\section*{Comments on the harmonic-mean law for the compound etch rate}

\paragraph{The statement.} A homogeneous solid consists of atoms A and B with atom fractions $x$ and $1-x$, where $0<x<1$. Its surface offers a fixed number $N_s$ of sites per area, which A and B share. An etch removes both kinds by first-order steps with positive constants $k_A$ and $k_B$. Then the steady removal flux $R$, counted in atoms of both kinds per area and time, obeys
\begin{equation}
\frac{1}{R}=\frac{x}{k_A}+\frac{1-x}{k_B},
\label{law}
\end{equation}
and it stays below two ceilings,
\begin{equation}
R<\frac{k_A}{x},\qquad R<\frac{k_B}{1-x}.
\label{ceil}
\end{equation}
The comments below take up the terms of this statement one by one.

\paragraph{On ``first-order''.} Let $\theta_A$ and $\theta_B$ be the fractions of sites held by A and by B. First order means that an A atom on the surface leaves during a short time $dt$ with probability $\nu_A\,dt$, where $\nu_A$ depends neither on the coverages nor on how long the atom has been exposed. There are $N_s\theta_A$ such atoms per area, so their removal flux is $\nu_A N_s\theta_A$. The same holds for B. With $k_i=N_s\nu_i$ the two fluxes are
\begin{equation}
J_A=k_A\theta_A,\qquad J_B=k_B\theta_B .
\label{flux}
\end{equation}
Thus $k_A$ is a flux, namely the one that a surface covered by A alone would give. It has the same unit as $R$, and this is why $N_s$ does not appear in (\ref{law}). The ion flux, the radical fluxes, the ion energy and the surface temperature are held constant, so that $k_A$ and $k_B$ are constants too. Each lattice atom counts once when it leaves, whatever product molecule carries it away.

\paragraph{On ``fixed site number''.} A site is labelled by the lattice atom it holds. Species adsorbed from the plasma are not occupants in this sense; their action is contained in $k_A$ and $k_B$. Every site is held by A or by B, hence
\begin{equation}
\theta_A+\theta_B=1 .
\label{sites}
\end{equation}
When an atom leaves, one atom of the solid beneath is uncovered and takes over the site. The flux of newly uncovered atoms therefore equals the total removal flux $J=J_A+J_B$.

The supply must also be divided between A and B. The premise is that a fraction $x$ of the uncovered atoms is A, whichever kind of atom has just left. Gain minus loss then gives
\begin{equation}
N_s\frac{d\theta_A}{dt}=xJ-J_A,\qquad
N_s\frac{d\theta_B}{dt}=(1-x)J-J_B .
\label{balance}
\end{equation}
The two right-hand sides add up to $J-J=0$, in agreement with (\ref{sites}).

\paragraph{On ``steady''.} In the steady state both derivatives in (\ref{balance}) vanish and $J=R$. Hence
\begin{equation}
k_A\theta_A=xR,\qquad k_B\theta_B=(1-x)R .
\label{stoich}
\end{equation}
The atoms leave in the proportion in which the solid contains them. This is a consequence of the balance and not an additional premise. It does not say that the surface has the composition of the solid. Division by the rate constants gives the coverages,
\begin{equation}
\theta_A=\frac{xR}{k_A},\qquad \theta_B=\frac{(1-x)R}{k_B},
\label{cov}
\end{equation}
and their sum must be 1 by (\ref{sites}):
\begin{equation}
1=R\left(\frac{x}{k_A}+\frac{1-x}{k_B}\right).
\end{equation}
Division by $R$ yields (\ref{law}). Both terms on the right of (\ref{law}) are positive, so $1/R$ is larger than each of them, and the reciprocals of these two inequalities are (\ref{ceil}).

\paragraph{On the crossed weights.} Solved for $R$, the law reads
\begin{equation}
R=\frac{k_Ak_B}{D},\qquad D=(1-x)k_A+xk_B .
\label{solved}
\end{equation}
In $D$ the fraction of B multiplies the constant of A, and conversely. This is no slip: it arises when the two fractions in (\ref{law}) are brought to the common denominator $k_Ak_B$. Inserted in (\ref{cov}), it gives
\begin{equation}
\theta_A=\frac{xk_B}{D},\qquad \theta_B=\frac{(1-x)k_A}{D},\qquad
\frac{\theta_A}{\theta_B}=\frac{x}{1-x}\,\frac{k_B}{k_A}.
\label{ratio}
\end{equation}
If $k_A>k_B$, the surface holds less A relative to B than the solid does. The constituent that leaves more slowly is enriched until its larger coverage makes up for its smaller constant.

\paragraph{On the tempting arithmetic mean.} If the coverages in (\ref{flux}) are replaced by the fractions $x$ and $1-x$, the total flux becomes
\begin{equation}
\bar k=xk_A+(1-x)k_B .
\label{arith}
\end{equation}
This is the flux at the first instant from a surface that still has the composition of the solid. It is not the steady flux unless $k_A=k_B$. To see this, form the difference with (\ref{solved}). The product of the two weighted sums is
\begin{equation}
\bar k D=x(1-x)(k_A^2+k_B^2)+\left[x^2+(1-x)^2\right]k_Ak_B ,
\end{equation}
and $x^2+(1-x)^2-1=-2x(1-x)$. Therefore
\begin{equation}
\bar k-R=\frac{\bar kD-k_Ak_B}{D}=\frac{x(1-x)(k_A-k_B)^2}{D}\ge 0 .
\label{gap}
\end{equation}
The flux from such a surface starts at $\bar k$ and ends at the lower value $R$, because the slower constituent accumulates in between.

\paragraph{On whether the steady state is reached.} Setting derivatives to zero finds a steady state but does not show that the surface goes there. Insert (\ref{flux}) and $\theta_B=1-\theta_A$ in the first balance of (\ref{balance}):
\begin{equation}
N_s\frac{d\theta_A}{dt}=x\left[k_A\theta_A+k_B(1-\theta_A)\right]-k_A\theta_A
=xk_B-D\theta_A .
\end{equation}
This is a linear equation with constant coefficients. Write $\theta_A^{*}=xk_B/D$ for the steady coverage and $\theta_A(0)$ for the initial one. The solution is
\begin{equation}
\theta_A(t)=\theta_A^{*}+\left[\theta_A(0)-\theta_A^{*}\right]e^{-t/\tau},\qquad
\tau=\frac{N_s}{D}=\frac{N_sR}{k_Ak_B}.
\label{relax}
\end{equation}
Since $D>0$, the deviation decays from every initial coverage between 0 and 1. The steady state is thus unique and is approached with the time constant $\tau$. With $k_i=N_s\nu_i$ it becomes $\tau=1/[(1-x)\nu_A+x\nu_B]$. For given $\nu_A$ and $\nu_B$ the time constant is therefore independent of the number of sites, whereas the flux $R$ is proportional to it by (\ref{law}).

\paragraph{On crystals whose planes differ in composition.} The balance (\ref{balance}) supposes that the uncovered atoms have the mean composition at every instant. A weaker premise suffices for the time-averaged flux. Let $M(t)$ be the number of atoms removed per area since $t=0$, and let $M_A$ and $M_B$ be its two parts. Suppose that the number of A atoms uncovered per area is $xM+\delta(t)$, with $|\delta|\le\delta_0$ for a fixed $\delta_0$. The number of B atoms uncovered is then $(1-x)M-\delta$. With $\Delta\theta_A=\theta_A(t)-\theta_A(0)$, counting atoms gives
\begin{equation}
M_A=xM+\delta-N_s\Delta\theta_A,\qquad
M_B=(1-x)M-\delta+N_s\Delta\theta_A .
\label{count}
\end{equation}
By (\ref{flux}), $M_A/k_A$ is the time integral of $\theta_A$, and $M_B/k_B$ is that of $\theta_B$. By (\ref{sites}) the two integrals add up to $t$. Hence
\begin{equation}
t=\frac{M_A}{k_A}+\frac{M_B}{k_B}
=\frac{M}{R}+\left(\delta-N_s\Delta\theta_A\right)\left(\frac{1}{k_A}-\frac{1}{k_B}\right),
\label{clock}
\end{equation}
where $R$ is the quantity defined by (\ref{law}). Because $|\Delta\theta_A|\le1$,
\begin{equation}
\left|t-\frac{M}{R}\right|\le(\delta_0+N_s)\left|\frac{1}{k_A}-\frac{1}{k_B}\right| .
\end{equation}
The right-hand side does not grow with time. Division by $t$ shows that $M/t$ tends to $R$ as $t\to\infty$. Under this premise the instantaneous flux may keep varying as successive planes are uncovered, and (\ref{law}) gives its long-time mean.

\paragraph{On why reciprocals add.} Follow one site instead of the whole surface. An A atom that has just been uncovered is still present after a time $t$ with probability $e^{-\nu_At}$. Its mean residence time is the integral of this probability,
\begin{equation}
\int_0^\infty e^{-\nu_At}\,dt=\frac{1}{\nu_A}=\frac{N_s}{k_A},
\label{stay}
\end{equation}
and that of a B atom is $N_s/k_B$. Let the successive occupants of the site contain a fraction $x$ of A in the long run, and let their residence times be independent. By the law of large numbers, the mean time per removal at this site is
\begin{equation}
\bar t=x\frac{N_s}{k_A}+(1-x)\frac{N_s}{k_B}.
\end{equation}
The $N_s$ sites per area together release $N_s/\bar t$ atoms per area and time, which is $R$ as given by (\ref{law}). What adds up is waiting time, since an atom must leave before the one beneath it can be attacked. Fluxes would add with the fixed weights $x$ and $1-x$ if A and B occupied separate areas in these proportions and each area uncovered its own kind; that arrangement gives (\ref{arith}).

\paragraph{On ``limits the rate''.} Control over the rate can be measured by the relative change of $R$ per relative change of one constant. Differentiate (\ref{law}) with respect to $k_A$ at fixed $x$ and $k_B$:
\begin{equation}
-\frac{1}{R^2}\frac{\partial R}{\partial k_A}=-\frac{x}{k_A^2}
\quad\Longrightarrow\quad
\frac{\partial\ln R}{\partial\ln k_A}=\frac{xR}{k_A}=\theta_A .
\label{control}
\end{equation}
In the same way $\partial\ln R/\partial\ln k_B=\theta_B$. The share of a constituent in the control of the rate equals its steady coverage, and the two shares add up to 1.

Let the index $s$ denote the constituent with the smaller constant and $f$ the other, with atom fractions $x_s$ and $x_f$. By (\ref{cov}) the slower constituent has the larger share if
\begin{equation}
\frac{x_s}{k_s}>\frac{x_f}{k_f},\qquad\mbox{that is,}\qquad \frac{k_f}{k_s}>\frac{x_f}{x_s}.
\label{cond}
\end{equation}
A smaller constant alone does not ensure this. For $x_s=1/4$ and $k_f=2k_s$ the slower constituent has the share $2/5$, and the faster but more abundant one has $3/5$. At fixed composition, condition (\ref{cond}) is met once $k_s$ is small enough compared with $k_f$. If the slower constituent makes up at least half of the atoms, it is met for every $k_f>k_s$, because then $x_f/x_s\le1$.

\paragraph{On the ceiling.} Let $k_f$ grow without bound while $k_s$ is held fixed. The term $x_f/k_f$ in (\ref{law}) vanishes and
\begin{equation}
R\to\frac{k_s}{x_s}.
\label{top}
\end{equation}
This limit is larger than $k_s$, since $x_s<1$. There is no contradiction. The slower constituent leaves with a flux of at most $k_s$, reached when it covers the whole surface, and each of its atoms is accompanied on average by $x_f/x_s$ atoms of the other kind. The total is $k_s(1+x_f/x_s)=k_s/x_s$.

For finite $k_f$, the fraction of the ceiling that is reached follows from (\ref{cov}):
\begin{equation}
\frac{R}{k_s/x_s}=\frac{x_sR}{k_s}=\theta_s .
\label{frac}
\end{equation}
One number thus has three meanings: the coverage of the slower constituent, its share in the control of the rate, and the ratio of the rate to its ceiling.

\paragraph{On counting atoms and formula units.} The flux $R$ counts atoms. If the solid contains $n$ atoms of both kinds per volume, the surface recedes with the speed
\begin{equation}
v=\frac{R}{n}.
\label{speed}
\end{equation}
For a compound $\mathrm{A}_p\mathrm{B}_q$ the fraction to be used is $x=p/(p+q)$, and the flux in formula units is $R/(p+q)$. For $\mathrm{Ga_2O_3}$, with A for gallium and B for oxygen, $x=2/5$ and one formula unit holds five atoms.

\paragraph{A numerical illustration.} Take a model of $\beta$-$\mathrm{Ga_2O_3}$ in a $\mathrm{BCl_3}$ plasma with the gallium fraction $x=$ 0.4. The removal constants are assumed to be $k_{\mathrm{Ga}}=$ 100 nm$^{-2}\,$s$^{-1}$ and $k_{\mathrm{O}}=$ 40 nm$^{-2}\,$s$^{-1}$, so that oxygen is the slower constituent by assumption. The site density $N_s=$ 20 nm$^{-2}$ and the atom density $n=$ 100 nm$^{-3}$ are assumed as well. The results below belong to this model.

The law (\ref{law}) gives $R=$ 52.6 nm$^{-2}\,$s$^{-1}$, and (\ref{speed}) gives an etch rate of 0.526 nm/s. The ceiling set by oxygen is $k_{\mathrm{O}}/(1-x)=$ 66.7 nm$^{-2}\,$s$^{-1}$. The steady coverages are 0.211 for gallium and 0.789 for oxygen, so the surface is enriched in oxygen, and oxygen has the larger share in the control of the rate.

A surface that starts with the composition of the solid first loses 64 nm$^{-2}\,$s$^{-1}$, the arithmetic mean (\ref{arith}), and approaches $R$ with the time constant $\tau=$ 0.263 s. Doubling $k_{\mathrm{Ga}}$ alone would raise the steady rate by 11.8\,\%, whereas doubling $k_{\mathrm{O}}$ alone would raise it by 65.2\,\%.

The steady flux $R$ is compared with the arithmetic mean $\bar k$ as $k_{\mathrm{Ga}}$ varies, with $x=$ 0.4 and $k_{\mathrm{O}}=$ 40 nm$^{-2}\,$s$^{-1}$ held fixed. The two curves touch only at $k_{\mathrm{Ga}}=k_{\mathrm{O}}$. For larger $k_{\mathrm{Ga}}$ the mean keeps rising in a straight line, whereas $R$ levels off below the ceiling set by oxygen.

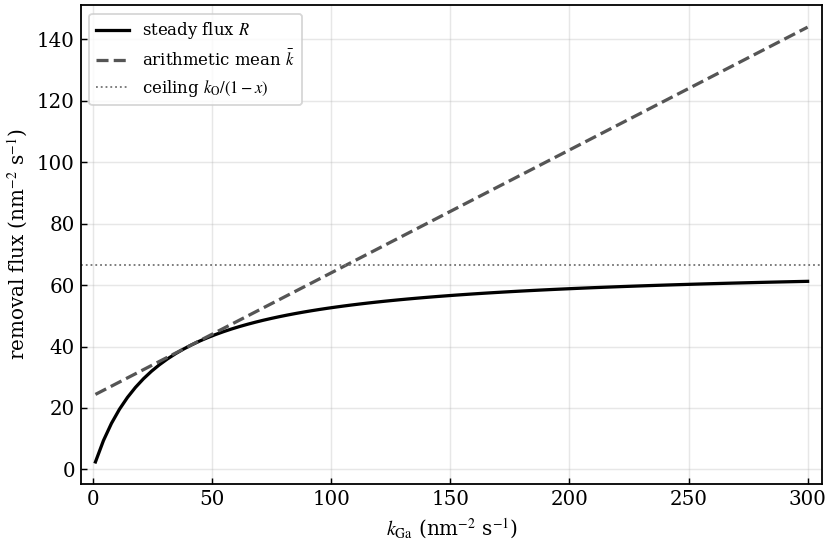

